\section*{Appendix: Line-shape function from the spectral density, and a lost factor of $\pi$}

\subsection*{1. Premises and conventions}

A model point defect in a semiconductor crystal has two electronic states, $g$ and $e$, coupled to the lattice phonons. Energies are divided by $\hbar$, so that every Hamiltonian below is an angular frequency:
\begin{equation}
H_g=\sum_j\omega_j a_j^\dagger a_j ,\qquad
H_e=H_g+\omega_v+U ,\qquad
U=\sum_j\omega_j\sqrt{S_j}\,(a_j+a_j^\dagger).
\label{eq:model}
\end{equation}
Here $\omega_v$ is the vertical transition frequency and $S_j$ the Huang--Rhys factor of mode $j$. The transition dipole does not depend on the phonon coordinates, the phonons start in equilibrium with $H_g$ at temperature $T$, and lifetime broadening is left out. With $\beta=1/(k_BT)$ the conventions are
\begin{equation}
C(t)=\langle U(t)U(0)\rangle ,\qquad
C(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}C(t),\qquad
J(\omega)=\frac{C(\omega)-C(-\omega)}{2},
\label{eq:conv}
\end{equation}
where $U(t)=e^{iH_gt}Ue^{-iH_gt}$. Thus $J$ is the odd part of $C(\omega)$ and has the dimension of a frequency.

Because $U$ is linear in harmonic coordinates and $\langle U\rangle=0$, Wick's theorem ends the cumulant expansion at second order. The absorption band, normalised to unit area, is
\begin{equation}
A(\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}dt\,
e^{i(\omega-\omega_v)t-g(t)},\qquad
g(t)=\int_0^t d\tau_1\int_0^{\tau_1}d\tau_2\,C(\tau_2).
\label{eq:band}
\end{equation}

The coupling is specified by the Huang--Rhys density, which has the dimension of a time. For the model defect it is taken as a continuum:
\begin{equation}
\rho(\omega)=\sum_j S_j\,\delta(\omega-\omega_j)
\;\longrightarrow\;
\frac{S\,\omega}{\omega_c^2}\,e^{-\omega/\omega_c},
\qquad \int_0^\infty\rho\,d\omega=S .
\label{eq:rho}
\end{equation}
The total factor $S=$ 1.5 and the cutoff energy $\hbar\omega_c=$ 10 meV are assumed parameters. The temperature is 77 K.

\subsection*{2. A wrong attempt}

\textbf{The derivation in this section is wrong, and so are its results.} Quantities that it produces carry the mark $\times$.

The attempt starts from the line-shape function that belongs to the conventions (\ref{eq:conv}),
\begin{equation}
g(t)=\frac1\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}
\left\{\coth\frac{\beta\hbar\omega}{2}\,(1-\cos\omega t)
+i(\sin\omega t-\omega t)\right\}.
\label{eq:g}
\end{equation}
It then needs $J$ for the phonons. At $T=0$ each mode contributes $S_j\omega_j^2$ to $\langle U^2\rangle$, and the attempt takes the density of these contributions for the spectral density:
\begin{equation}
J_\times(\omega)=\sum_jS_j\omega_j^2\,\delta(\omega-\omega_j)
=\omega^2\rho(\omega)\qquad\mbox{(wrong)}.
\label{eq:wrongJ}
\end{equation}
Insertion into (\ref{eq:g}) gives
\begin{equation}
g_\times(t)=\frac1\pi\int_0^\infty d\omega\,\rho(\omega)
\left\{\coth\frac{\beta\hbar\omega}{2}\,(1-\cos\omega t)
+i(\sin\omega t-\omega t)\right\}\qquad\mbox{(wrong)}.
\label{eq:wrongg}
\end{equation}
At long times the oscillating terms vanish by the Riemann--Lebesgue lemma, since $\rho\coth(\beta\hbar\omega/2)$ is integrable. What remains is a constant and a term linear in $t$, which make a zero-phonon line of weight
\begin{equation}
W_\times=\exp\left[-\frac1\pi\int_0^\infty d\omega\,\rho(\omega)
\coth\frac{\beta\hbar\omega}{2}\right]\qquad\mbox{(wrong)}.
\label{eq:wrongW}
\end{equation}
For the model defect the attempt arrives at $W_\times=$ 0.440 and at a reorganisation energy $\hbar\lambda_\times=2S\hbar\omega_c/\pi=$ 9.55 meV.

\subsection*{3. The symptom}

Several checks pass. Since $g_\times(0)=0$, the band has unit area. The correlation function behind $g_\times$ is the true one times a constant, so it obeys detailed balance. The ratio of band variance to reorganisation frequency is also unchanged, because both have lost the same factor. Dimensions agree as well, since $\omega^2\rho$ is a frequency.

The fault shows when the zero-phonon weight at $T=0$ is computed without any spectral density. For one mode, completing the square gives
\begin{equation}
\omega a^\dagger a+\omega\sqrt S\,(a+a^\dagger)
=\omega(a^\dagger+\sqrt S)(a+\sqrt S)-S\omega ,
\label{eq:square}
\end{equation}
so the excited-state oscillator is displaced by $d=\sqrt{2S}$ in the coordinate $q=(a+a^\dagger)/\sqrt2$ and lowered by $S\omega$. The squared overlap of the two vibrational ground states is
\begin{equation}
\left[\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}dq\,
e^{-q^2/2}\,e^{-(q+d)^2/2}\right]^2=e^{-d^2/2}=e^{-S}.
\label{eq:overlap}
\end{equation}
For many modes the overlaps multiply and the exponents add up to the total $S$. The weight must therefore be $e^{-S}=$ 0.223, whereas (\ref{eq:wrongW}) gives $e^{-S/\pi}=$ 0.620 at $T=0$. The exponent is too small by the factor $\pi$.

\subsection*{4. The faulty line}

The faulty line is (\ref{eq:wrongJ}). It uses a density normalised with the measure $d\omega$, while (\ref{eq:g}) expects one normalised with $d\omega/\pi$. At $T=0$ the function $C(\omega)$ vanishes for $\omega<0$, so that $C(\omega)=2J(\omega)$ for $\omega>0$. The inverse Fourier transform at $t=0$ then demands
\begin{equation}
\langle U^2\rangle=\int_0^\infty\frac{d\omega}{2\pi}\,2J(\omega)
=\frac1\pi\int_0^\infty d\omega\,J(\omega)=\sum_jS_j\omega_j^2 .
\label{eq:norm}
\end{equation}
With $J_\times$ the middle expression equals the sum divided by $\pi$.

The related slip of putting $\rho$ itself in the place of $J$ divides by $\omega^2$ once too often. The integral for $g$ then has the dimension of a time squared, and a check of dimensions exposes it.

\subsection*{5. The mended derivation}

\paragraph{Spectral density of the phonons.}
With the thermal occupation $n_j=1/(e^{\beta\hbar\omega_j}-1)$, the model (\ref{eq:model}) gives
\begin{equation}
C(t)=\sum_jS_j\omega_j^2\left[(n_j+1)e^{-i\omega_jt}
+n_je^{i\omega_jt}\right].
\label{eq:Ct}
\end{equation}
The Fourier transform turns each exponential into $2\pi$ times a delta function:
\begin{equation}
C(\omega)=2\pi\sum_jS_j\omega_j^2\left[(n_j+1)\delta(\omega-\omega_j)
+n_j\delta(\omega+\omega_j)\right].
\label{eq:Cw}
\end{equation}
In the odd part the occupations cancel, as $(n_j+1)-n_j=1$. For $\omega>0$ this leaves
\begin{equation}
J(\omega)=\pi\,\omega^2\rho(\omega),
\label{eq:rightJ}
\end{equation}
which replaces (\ref{eq:wrongJ}).

\paragraph{From detailed balance to $g(t)$.}
Since $n_j/(n_j+1)=e^{-\beta\hbar\omega_j}$, equation (\ref{eq:Cw}) obeys $C(-\omega)=e^{-\beta\hbar\omega}C(\omega)$. Inserting this into the definition of $J$ gives
\begin{equation}
C(\omega)=\frac{2J(\omega)}{1-e^{-\beta\hbar\omega}}
=J(\omega)\left[1+\coth\frac{\beta\hbar\omega}{2}\right].
\label{eq:fdt}
\end{equation}
The product $J\coth(\beta\hbar\omega/2)$ is even in $\omega$ and $J$ is odd. In the inverse transform the first therefore keeps the cosine and the second the sine:
\begin{equation}
C(t)=\frac1\pi\int_0^\infty d\omega\,J(\omega)
\left[\coth\frac{\beta\hbar\omega}{2}\cos\omega t-i\sin\omega t\right].
\label{eq:Ct2}
\end{equation}
Let $J\coth(\beta\hbar\omega/2)$ and $J/\omega$ be integrable on $(0,\infty)$, as they are for the model density. The double time integral in (\ref{eq:band}) may then be done under the frequency integral. It turns $\cos\omega t$ into $(1-\cos\omega t)/\omega^2$ and $-i\sin\omega t$ into $i(\sin\omega t-\omega t)/\omega^2$, which proves (\ref{eq:g}). With (\ref{eq:rightJ}) the factors $\pi$ and $\omega^2$ cancel:
\begin{equation}
g(t)=\int_0^\infty d\omega\,\rho(\omega)
\left\{\coth\frac{\beta\hbar\omega}{2}\,(1-\cos\omega t)
+i(\sin\omega t-\omega t)\right\}.
\label{eq:rightg}
\end{equation}

\paragraph{Reorganisation, variance and zero-phonon weight.}
The term of $g$ linear in $t$ is $-i\lambda t$, with
\begin{equation}
\lambda=\frac1\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega}
=\int_0^\infty d\omega\,\omega\rho(\omega).
\label{eq:lambda}
\end{equation}
This agrees with the lowering $S\omega$ per mode in (\ref{eq:square}). Since $g'(0)=0$ and $g''(0)=C(0)$, the band has the mean $\omega_v$ and the variance
\begin{equation}
\sigma^2=\frac1\pi\int_0^\infty d\omega\,J(\omega)
\coth\frac{\beta\hbar\omega}{2}.
\label{eq:var}
\end{equation}
The long-time limit of (\ref{eq:rightg}) puts the zero-phonon line at $\omega_v-\lambda$, with the weight
\begin{equation}
W=e^{-\Phi},\qquad
\Phi=\int_0^\infty d\omega\,\rho(\omega)\coth\frac{\beta\hbar\omega}{2}.
\label{eq:W}
\end{equation}
At $T=0$ the hyperbolic cotangent is 1, so $\Phi=S$ and $W=e^{-S}$, as (\ref{eq:overlap}) requires.

\subsection*{6. Size of the error for the model defect}

Let $\theta=\beta\hbar\omega_c$, which is 1.51 here. The expansion $\coth(y/2)=1+2\sum_{n\ge1}e^{-ny}$ for $y>0$ reduces each thermal integral to a sum over inverse powers of $1+n\theta$. With the polygamma functions $\psi^{(m)}$, the $m$th derivatives of the digamma function, the sums are
\begin{equation}
\Phi=S\left[1+\frac{2}{\theta^2}\,
\psi^{(1)}\!\left(1+\frac1\theta\right)\right],
\label{eq:Phi}
\end{equation}
\begin{equation}
\lambda=2S\omega_c,\qquad
\sigma^2=S\omega_c^2\left[6+\frac{2}{\theta^4}\,
\psi^{(3)}\!\left(1+\frac1\theta\right)\right].
\label{eq:sigma}
\end{equation}
The exponent is $\Phi=$ 2.58. The wrong attempt divides $\Phi$, $\lambda$ and $\sigma^2$ by $\pi$, with these consequences:

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & wrong & mended & wrong/mended \\
\hline
$\hbar\lambda$ (meV) & 9.55 & 30 & 0.318 \\
$\hbar\sigma$ (meV) & 17.4 & 30.9 & 0.564 \\
zero-phonon weight & 0.440 & 0.0760 & 5.80 \\
\hline
\end{tabular}
\end{center}

For a fixed vertical frequency the wrong zero-phonon line lies too high in energy by $\hbar\lambda(1-1/\pi)=$ 20.5 meV. The error in its weight is exponential:
\begin{equation}
\frac{W_\times}{W}=\exp\left[\left(1-\frac1\pi\right)\Phi\right].
\label{eq:ratio}
\end{equation}
At $T=0$ this ratio is 2.78. It grows on heating, because $\coth(\beta\hbar\omega/2)$, and with it $\Phi$, increases with temperature. At 77 K it has reached 5.80. The phonon sideband, which holds the rest of the unit area, receives the weight 0.560 in the wrong attempt and 0.924 in the mended result.

The growth of the ratio (\ref{eq:ratio}) on heating is illustrated by plotting the zero-phonon weights $W_\times$ and $W$ against temperature, with $S=$ 1.5 and $\hbar\omega_c=$ 10 meV held fixed. Both weights fall as the temperature rises, but $W$ falls faster. On the logarithmic scale the vertical gap between the curves measures the ratio $W_\times/W$, and it widens steadily beyond its value at 77 K, which the vertical line marks.

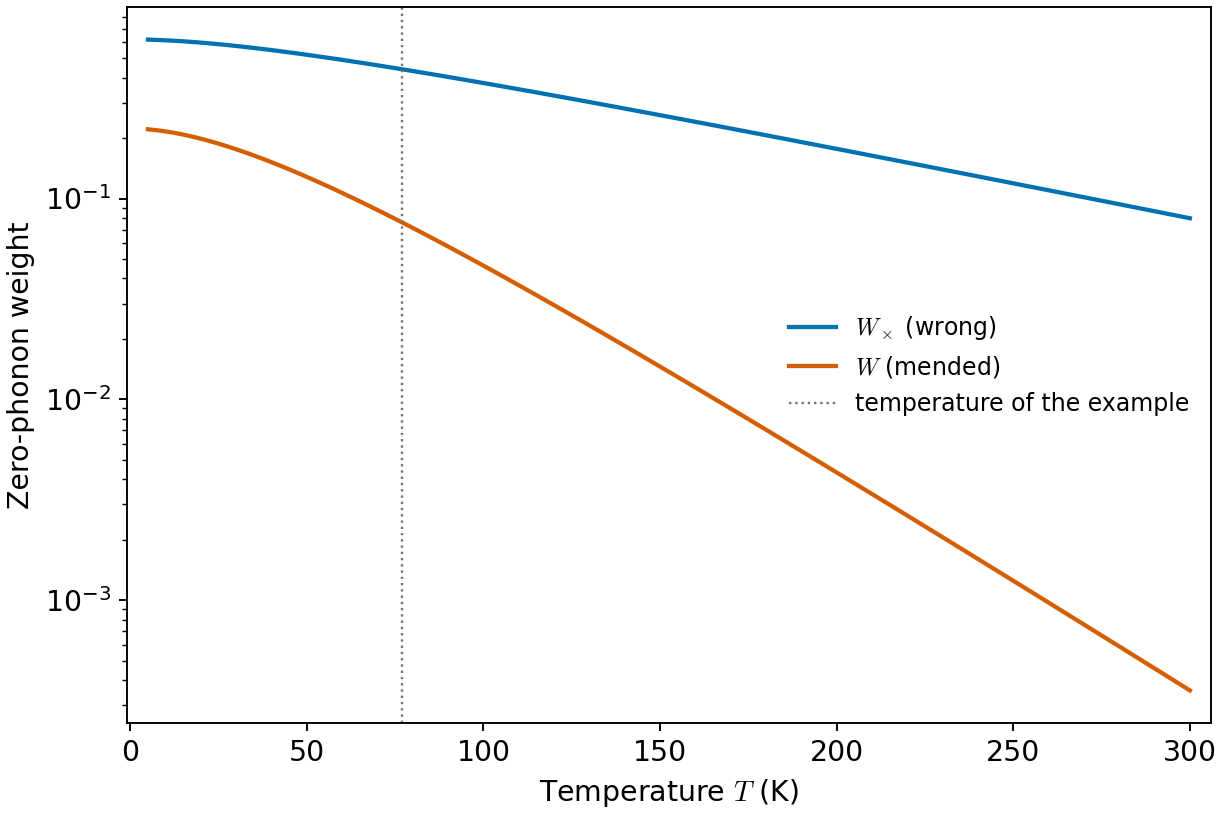

